# How many silicon rings do I need for 100 ps of true time delay over 40 GHz?

I am designing an optical true-time-delay line for a microwave photonic link, with all-pass rings in series on one bus waveguide. The rings, not counting the bus, must give a flat group delay $T$ = 100 ps over an optical band of width $B$ = 40 GHz. By flat I mean that the delay averaged over the band is at least $T$, and that its rms deviation from $T$ is at most 2 ps.

My model of the silicon waveguide has an assumed group index $n_g$ = 4.2 and an assumed propagation loss $\ell$ = 2 dB/cm. Every ring has an assumed free spectral range (FSR) $F$ = 100 GHz.

A single ring can reach $T$ on resonance, but its delay peak narrows as I push it up.

1. Is there a conservation law behind this, and does loss change it?
2. What lower limit does it put on the number of rings?
3. Does the following six-ring design meet the specification? It has three pairs of rings, with resonances at ±4.3, ±12.7 and ±20.6 GHz from the band centre and amplitude self-coupling coefficients of 0.66, 0.68 and 0.73, respectively.

---

## Answer

The area under the delay curve of one overcoupled ring, taken over one FSR in hertz, equals 1. A cascade of $N$ rings therefore needs $N\ge TB$, with strict inequality when the band is narrower than the FSR. For your numbers this means at least 5 rings, and your six-ring design meets the specification. All numbers below belong to your model waveguide.

### Premises and conventions

Fields vary as $e^{+2\pi i f t}$, so a transfer function $H(f)$ has the group delay

$$\tau(f)=-\frac{1}{2\pi}\frac{d\arg H}{df}.$$

The waveguide is linear, carries one mode and has no back-reflection. Each coupler is lossless, with real self-coupling $0\le r<1$ and cross-coupling $\kappa=\sqrt{1-r^2}$. The quantities $r$, $n_g$ and $\ell$ are independent of frequency, and $B\le F$.

A ring of circumference $L$ has the round-trip time $T_R=n_gL/c=1/F$, where $c$ is the speed of light in vacuum. One round trip multiplies the field by $ae^{-i\varphi}$, with

$$a=10^{-\ell L/20},\qquad \varphi=\frac{2\pi(f-f_0)}{F},$$

where $f_0$ is a resonance frequency. Your data give $T_R$ = 10 ps and $L$ = 714 µm. The round-trip loss is $\ell L$ = 0.143 dB, so $a$ = 0.9837.

A ring is *overcoupled* if $r<a$ and *undercoupled* if $r>a$. The case $r=a$ is excluded, because the transmission then vanishes on resonance and the phase is undefined there.

### 1. The sum rule

Let $E_1$ be the ring field leaving the coupler and $E_2$ the field returning to it. Then

$$E_{\rm out}=rE_{\rm in}-i\kappa E_2,\qquad E_1=-i\kappa E_{\rm in}+rE_2,\qquad E_2=ae^{-i\varphi}E_1 .$$

Eliminating $E_1$ and $E_2$ gives

$$H=\frac{E_{\rm out}}{E_{\rm in}}=\frac{r-ae^{-i\varphi}}{1-ra\,e^{-i\varphi}}=-ae^{-i\varphi}\,\frac{1-(r/a)e^{i\varphi}}{1-ra\,e^{-i\varphi}} .$$

For an overcoupled ring both $r/a$ and $ra$ are below 1. The series $\ln(1-z)=-\sum_{n\ge1}z^n/n$, valid for $|z|<1$, then applies to the numerator and the denominator of the last fraction:

$$\arg H=\pi-\varphi-\sum_{n=1}^{\infty}\frac{(r/a)^n+(ra)^n}{n}\sin n\varphi .$$

Since $\tau=-T_R\,d\arg H/d\varphi$,

$$\tau=T_R\left\{1+\sum_{n=1}^{\infty}\left[(r/a)^n+(ra)^n\right]\cos n\varphi\right\}. \tag{1}$$

The geometric series sum to Poisson kernels, defined for $0\le x<1$ by

$$P_x(\varphi)=1+2\sum_{n=1}^{\infty}x^n\cos n\varphi=\frac{1-x^2}{1-2x\cos\varphi+x^2}>0 ,$$

so that

$$\tau=\frac{T_R}{2}\left[P_{r/a}(\varphi)+P_{ra}(\varphi)\right]>0 . \tag{2}$$

Across one FSR the phase $\varphi$ advances by $2\pi$, and every cosine in (1) integrates to zero. What remains is the sum rule:

$$\boxed{\int_{\rm FSR}\tau\,df=T_RF=1} \tag{3}$$

Seconds times hertz is a pure number. The area is independent of the circumference, of the coupling and of the loss, provided that $r<a$. Changing $r$ or $f_0$ redistributes the area without adding to it.

This is the narrowing that you noticed. On resonance, (2) becomes

$$\tau_{\rm peak}=T_R\,\frac{a(1-r^2)}{(a-r)(1-ra)} . \tag{4}$$

Setting $\tau_{\rm peak}=T$ gives $r$ = 0.817. With this ring tuned to the band centre, (2) gives a delay of 2.86 ps at the band edges. By (2) and (3), no single overcoupled ring can have a band-averaged delay above $1/B$ = 25 ps.

For an undercoupled ring, write the numerator of $H$ as $r\,[1-(a/r)e^{-i\varphi}]$. The same expansion yields

$$\tau=\frac{T_R}{2}\left[P_{ra}(\varphi)-P_{a/r}(\varphi)\right]. \tag{5}$$

Each kernel contributes an area of magnitude $1/2$, so the total over one FSR is 0. Loss thus changes the area from 1 to 0 when it pushes $a$ below $r$.

### 2. The minimum number of rings

Without back-reflection the transfer functions of the rings multiply, so their delays $\tau_k$ add. Define the in-band area of ring $k$ as

$$w_k=\int_{\rm band}\tau_k\,df .$$

For an overcoupled ring the delay is positive at every frequency, and the band fits within one FSR. Equation (3) then gives $w_k\le1$, with $w_k<1$ if $B<F$. For an undercoupled ring, dropping the negative term in (5) gives $w_k<1/2$, so such rings obey the same limit.

The band-averaged delay $\bar\tau$ of the cascade must be at least $T$, hence

$$TB\le\bar\tau B=\sum_{k=1}^{N}w_k\le N,$$

$$\boxed{N\ge TB,\qquad\text{and}\quad N>TB\ \text{ if } B<F.} \tag{6}$$

Your delay-bandwidth product is

$TB$ = 100 ps × 40 GHz = 4.

Your band is narrower than the FSR, so every ring leaves some area outside it and the strict form applies:

$N\ge\lfloor TB\rfloor+1$ = **5 rings**.

The non-strict bound is attained when $F=B$. Take $r=0$, so that all the light makes one round trip and (1) reduces to the constant $\tau=T_R$. Then 4 rings, each with a circumference of 1.78 mm and a delay of 25 ps, give $T$ with no ripple. At your FSR of 100 GHz, the choice $r=0$ would take $TF$ = 10 rings.

### 3. The six-ring design

All three coupling values lie below $a$, so all six rings are overcoupled. For $|\varphi|<\pi$, equation (2) can be written as $\tau=T_R\,dG/d\varphi$, with

$$G(\varphi)=\arctan\!\left(\frac{a+r}{a-r}\tan\frac{\varphi}{2}\right)+\arctan\!\left(\frac{1+ra}{1-ra}\tan\frac{\varphi}{2}\right).$$

A ring whose resonance lies at a detuning $d_k$ from the band centre sees the band edges at $\varphi_\pm=2\pi(\pm B/2-d_k)/F$. These phases lie within $(-\pi,\pi)$ for all six rings. Using $df=F\,d\varphi/2\pi$,

$$w_k=\frac{G(\varphi_+)-G(\varphi_-)}{2\pi}. \tag{7}$$

Since $G$ is odd, the two rings of a pair have equal in-band areas. Equations (4) and (7) give:

| Detuning (GHz) | $r$ | Peak delay of one ring (ps) | In-band area of one ring |
|---|---|---|---|
| ±4.3 | 0.66 | 48.9 | 0.817 |
| ±12.7 | 0.68 | 52.6 | 0.746 |
| ±20.6 | 0.73 | 64.2 | 0.447 |

The six in-band areas add up to 4.019. The rest of the total area of 6, namely 1.981, lies outside the band. The band-averaged delay is

$\bar\tau$ = 4.019 / (40 GHz) = **100.5 ps**,

which exceeds $T$.

Summing (2) over the six rings gives 98.2 ps at the band centre and 101.8 ps at either edge. The rms deviation is

$$\sigma=\left[\frac1B\int_{\rm band}\Big(\sum_{k=1}^{6}\tau_k-T\Big)^2df\right]^{1/2},$$

and numerical integration gives $\sigma$ = **1.6 ps**, below the allowed 2 ps.

The group delay of the six rings and of each pair, for $F$ = 100 GHz and $a$ = 0.9837, is even in the detuning and is plotted from the band centre out to $F/2$. The staggered peaks of the pairs add up to a plateau near $T$ = 100 ps that reaches the band edge at 20 GHz, and the tail beyond it is area lost outside the band. A single ring with $r$ = 0.817, tuned to the band centre, reaches $T$ only on resonance and falls to 2.86 ps at the edge.

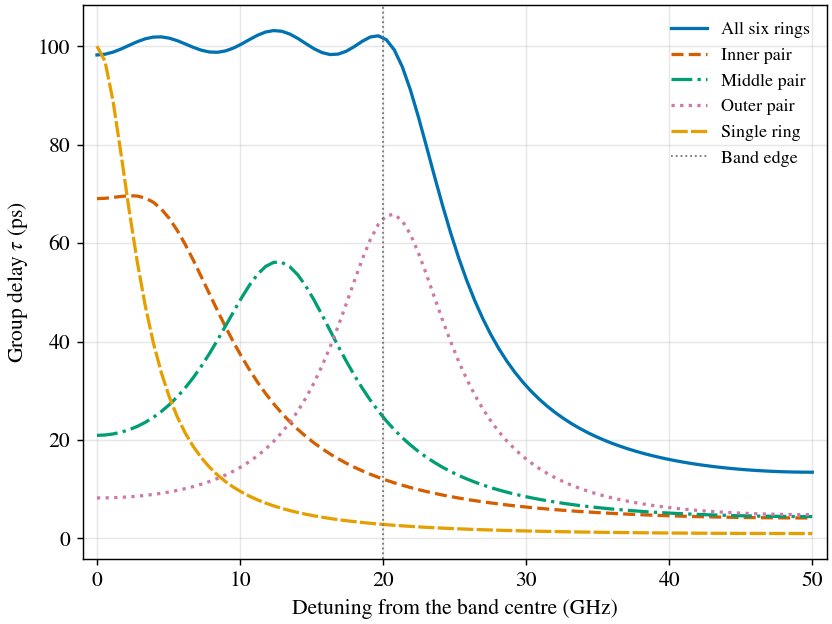

The sum rule therefore excludes 4 rings or fewer, and your design shows that six are enough. Inequality (6) constrains the area and says nothing about ripple, so it leaves the smallest cascade meeting both of your conditions at either 5 or 6 rings.